Logarithmic number of RC stages for semi-infinite heat diffusion

**Setup and claim**

I heat the face z = 0 of a half-space uniformly, so the problem is one-dimensional. The conductivity k and the volumetric heat capacity c are constant, Fourier's law holds, and the temperature rise θ(z,t) starts from zero. With j(t) the heat flux entering per unit area,

k ∂²θ/∂z² = c ∂θ/∂t,  −k ∂θ/∂z = j at z = 0.

My Laplace convention is θ̂(s) = ∫₀^∞ θ(t) e^(−st) dt. The bounded solution is θ̂ = A exp(−z√(sc/k)). The flux condition gives A = ĵ/(b√s), with effusivity b = √(kc). The surface impedance per unit area is therefore

Z(s) = θ̂(0,s)/ĵ(s) = 1/(b√s).

Real s > 0 has a direct meaning: a flux j₀e^(st) applied since t = −∞ produces the surface rise Z(s) j₀e^(st).

The integral ∫₀^∞ dx/(s + x²) equals π/(2√s), hence

1/√s = (2/π) ∫₀^∞ dx/(s + x²).

I sample it at x_n = x₀e^(nh), where n runs over all integers and x₀ is a reference with the unit of √s. Since dx = x d(ln x), the trapezoidal rule in ln x gives

Z_h(s) = (2h/πb) Σ_n x_n/(s + x_n²).

Each term is a resistance R_n in parallel with a capacitance C_n, both per unit area:

R_n/(1 + sR_nC_n), R_n = 2h/(πb x_n), C_n = πb/(2h x_n), R_nC_n = 1/x_n².

The stages are connected in series. One stage is one pole, at s = −x_n².

Claim: with Q = exp(−π²/h), the relative error ρ(s) = Z_h/Z − 1 at real s > 0 oscillates in ln s with an amplitude that approaches 4Q as h → 0. A small target error ε ≪ 1 then needs about

P = ln(10) ln(4/ε)/(2π²)

poles per decade of s, plus a contribution from the two ends of the band.

Both derivations start from one rewriting. I set δ = ln(x₀/√s) and v_n = nh + δ, so that x_n = √s e^(v_n). Then √s x_n/(s + x_n²) = 1/(2 cosh v_n), and

1 + ρ(s) = h Σ_n f(v_n), f(v) = 1/(π cosh v), ∫f dv = 1 over the real line.

The quantity to find is the trapezoidal error for f.

**Derivation 1: Poisson summation**

I define F(κ) = ∫ f(v) e^(−iκv) dv over the real line. Poisson's formula reads

h Σ_n f(nh + δ) = Σ_m F(2πm/h) e^(2πimδ/h).

For F, I substitute y = e^(2v), so dv = dy/(2y) and 1/cosh v = 2√y/(1 + y):

πF(κ) = ∫₀^∞ y^((1−iκ)/2 − 1)/(1 + y) dy = Γ((1−iκ)/2) Γ((1+iκ)/2).

This is a beta integral, convergent because the real part of (1−iκ)/2 is 1/2. Euler's reflection formula turns the product into π/sin(π(1−iκ)/2) = π/cosh(πκ/2). Thus

F(κ) = 1/cosh(πκ/2), F(2πm/h) = 1/cosh(π²m/h).

The term m = 0 is 1, the desired integral. Pairing m with −m leaves the error:

ρ(s) = 2 Σ_(m≥1) cos(2πmδ/h)/cosh(π²m/h).

At δ = 0 every cosine is 1, so the largest |ρ| occurs there and exceeds the first term, 2/cosh(π²/h) = 4Q/(1 + Q²). Because 1/cosh a < 2e^(−a) for a > 0, a geometric series bounds it from above:

4Q/(1 + Q²) < max|ρ| < 4Q/(1 − Q).

Both sides divided by 4Q tend to 1 as h → 0, which proves the amplitude.

For ε ≪ 1, setting 4Q = ε gives h = π²/ln(4/ε). A decade of s has length ½ ln 10 in ln x because the poles lie at |s| = x². The number of poles per decade is

P = ln(10)/(2h) = ln(10) ln(4/ε)/(2π²).

If max|ρ| < ε is required strictly, I set the upper bound equal to ε. This gives Q = ε/(4 + ε) and replaces ln(4/ε) by ln(1 + 4/ε).

**Derivation 2: contour integral and nearest pole**

Here I use no Fourier transform. Let

w(v) = exp(2πi(v − δ)/h), K(v) = 1/(w(v) − 1).

K has a simple pole at every node v_n, with residue h/(2πi). I enclose the nodes between the lines Im v = −a and Im v = +a, where 0 < a < π/2, so that f is analytic inside. The vertical sides are placed midway between nodes, where w is negative and |K| ≤ 1. They vanish as they move outwards, because f decays exponentially. With both lines traversed from left to right, the residue theorem gives

h Σ_n f(v_n) = ∫_(Im v=−a) fK dv − ∫_(Im v=a) fK dv.

On the upper line |w| < 1 and −K = 1 + w/(1 − w). The part with 1 integrates to ∫f dv = 1, since the line can be moved to the real axis without crossing a pole. I call the other part

J = ∫_(Im v=a) f w/(1 − w) dv.

On the lower line, f at v* is the complex conjugate of f at v, and K at v* is the conjugate of w/(1 − w) at v. That line contributes J*. Therefore

ρ(s) = 2 Re J.

Now I raise the contour from Im v = a to Im v = π. It crosses one pole of f, at v = iπ/2. In the original variable this is x = i√s, a zero of s + x². The derivative of cosh v there is sinh(iπ/2) = i, so the residue of f is 1/(πi) = −i/π. Multiplication by 2πi gives 2, and

J = 2w₀/(1 − w₀) + J_π, w₀ = w(iπ/2) = Q e^(−2πiδ/h).

On the line Im v = π, cosh(v) changes sign relative to its value on the real axis, so |f| integrates to 1, while |w| = Q². Hence |J_π| ≤ Q²/(1 − Q²). Separating the first power of w₀ gives

|ρ(s) − 4Q cos(2πδ/h)| ≤ 4Q²/(1 − Q) + 2Q²/(1 − Q²).

The right side divided by 4Q tends to zero as h → 0. The amplitude 4 exp(−π²/h) thus comes from the pole at distance π/2 from the real axis: the exponent is 2π/h times that distance, and the factor 4 is twice the value 2 from the residue.

For a target ε ≪ 1 the leading amplitude again requires π²/h = ln(4/ε). Adjacent poles of the network are separated by a factor e^(2h) in |s|, so a decade holds ln(10)/(2h) of them. Insertion of h gives P = ln(10) ln(4/ε)/(2π²).

**End corrections**

A finite network keeps N consecutive nodes. I place its edges half a step outside the first and last nodes, at X₋ and X₊, so that Nh = ln(X₊/X₋). I do not discard the omitted terms but replace them by their limits.

For omitted nodes below X₋, x/(s + x²) becomes x/s: together they form one series capacitor C_s. For omitted nodes above X₊, it becomes 1/x: together they form one series resistor R_s. The geometric sums are

1/C_s = hX₋/(πb sinh(h/2)), R_s = h/(πb X₊ sinh(h/2)).

The replacement error in a low term is x/s − x/(s + x²) = x³/[s(s + x²)] ≤ x³/s². After multiplication by √s and summation, the relative error from the low end is at most

[h/(π sinh(3h/2))] (X₋/√s)³.

The same algebra for the high terms gives the bound with (√s/X₊)³. Since sinh(3h/2) ≥ 3h/2, the prefactor is at most 2/(3π).

For a band s₁ ≤ s ≤ s₂ and an allowance ε < 2/(3π) at each end, it suffices that

N ≥ [½ ln(s₂/s₁) + (2/3) ln(2/(3πε))]/h.

The first term is P times the number of decades. The second does not depend on the bandwidth. At fixed ε the stage count therefore grows linearly in ln(s₂/s₁).

**Model silicon substrate**

I take k = 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated) and an assumed volumetric heat capacity c = 1.6 × 10⁶ J/(m³ K). The effusivity of this model is b = 1.44 × 10⁴ W s^½/(m² K). The band runs from s₁ = 10⁴ s⁻¹ to s₂ = 10⁸ s⁻¹, and ε = 0.001.

The substrate is 0.7 mm thick. With its back face held at zero rise, the solution of the same equation is proportional to sinh((L − z)√(sc/k)), and Z acquires the factor tanh ζ, where ζ = L√(sc/k). The relative change from the half-space is 2/(e^(2ζ) + 1). It is largest at s₁, where it equals 3.6 × 10⁻⁷, below ε. In this band the model substrate is thick in that sense.

The sampling step is h = 1.19, or P = 0.968 poles per decade. The count formula gives 6.87, which I round up to 7 stages, n = −3 to 3, centred on x₀ = (s₁s₂)^(1/4). Per unit area they are:

| n | R_nC_n (s) | R_n (m² K/W) |
|---|---|---|
| −3 | 0.00126 | 1.87 × 10⁻⁶ |
| −2 | 1.17 × 10⁻⁴ | 5.68 × 10⁻⁷ |
| −1 | 1.08 × 10⁻⁵ | 1.73 × 10⁻⁷ |
| 0 | 1.00 × 10⁻⁶ | 5.25 × 10⁻⁸ |
| 1 | 9.26 × 10⁻⁸ | 1.60 × 10⁻⁸ |
| 2 | 8.57 × 10⁻⁹ | 4.86 × 10⁻⁹ |
| 3 | 7.93 × 10⁻¹⁰ | 1.48 × 10⁻⁹ |

The end elements are R_s = 6.47 × 10⁻¹⁰ m² K/W and C_s = 1550 J/(m² K).

The sum of the two end bounds is convex in ln s, so its maximum lies at a band edge. Adding the sampling bound 4Q/(1 − Q) gives a relative error below 0.00149 throughout the band. Direct evaluation of the finite network gives 0.00100 at √s = x₀, −9.97 × 10⁻⁴ at √s = x₀e^(h/2), and 0.00140 at s₂. The change of sign over half a step is the cosine in both derivations.

**Early-time step heating**

The error at real s is not the error at a given time. For a constant flux j₀ switched on at t = 0, inversion of j₀/(b s^(3/2)) gives θ(0,t) = 2j₀√(t/π)/b. The infinite network gives j₀ Σ R_n[1 − exp(−x_n²t)]. With x_n√t = e^v, the ratio of network to half-space is

(h/√π) Σ_n g(v_n), g(v) = [1 − exp(−e^(2v))] e^(−v),

where now v_n = nh + ln(x₀√t). I put y = e^(2v) and integrate by parts to obtain the transform

G(κ) = Γ((1−iκ)/2)/(1 + iκ), |G(κ)|² = π/[(1 + κ²) cosh(πκ/2)].

Poisson's formula at κ = 2π/h gives the amplitude of the first harmonic of the relative error in time:

A = 2/√[(1 + 4π²/h²) cosh(π²/h)].

Its exponential factor is exp(−π²/(2h)), with half the exponent found at real s. As the target error tends to zero, the stage density needed for the step response therefore tends to twice P.

For the step h above, A = 0.00832, larger than ε. Requiring A = ε instead gives h = 0.834 and 1.38 poles per decade.

The first-harmonic amplitude of the relative error is plotted against the number of poles per decade, ln(10)/(2h), for the infinite network at real s and for its step response in time. Both amplitudes fall almost exponentially as poles are added, but the one in time falls more slowly. It therefore reaches the target ε = 0.001 only at 1.38 poles per decade, compared with 0.968 at real s.

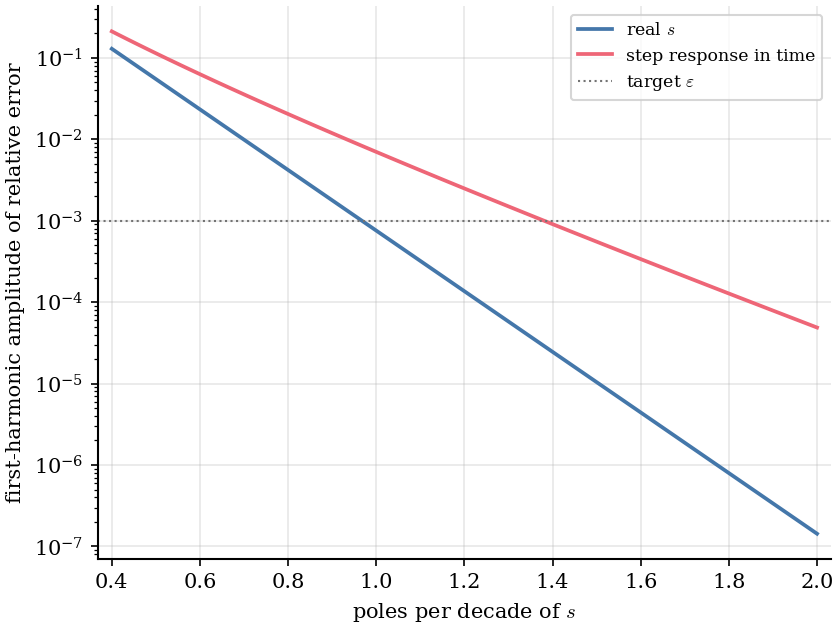

For a flux of 10⁷ W/m² and t = 10⁻⁵ s, the model half-space rises by 2.474 K. The finite network built for real s gives 2.475 K, a relative deviation of 4.2 × 10⁻⁴.

**What each route assumes**

Both routes assume one-dimensional Fourier conduction with constant k and c, a half-space initially at zero rise, real s > 0, and an infinite set of nodes equally spaced in ln x. The end section removes the last premise for a finite band.

Derivation 1 assumes that Poisson's formula applies. It suffices that f is continuous and that f and F decay exponentially, as 1/cosh does in both variables. It also needs F at every multiple of 2π/h, obtained here from the beta integral and the reflection formula. In return it gives every harmonic of the error.

Derivation 2 assumes that f continues analytically to |Im v| ≤ π apart from simple poles at ±iπ/2, is real on the real axis, and decays at both ends of this strip. It needs the residue at one pole and a bound on the line Im v = π, but no transform. In return it gives the leading harmonic with a bound on the remainder, and it traces the exponent to the zero of s + x² at x = i√s.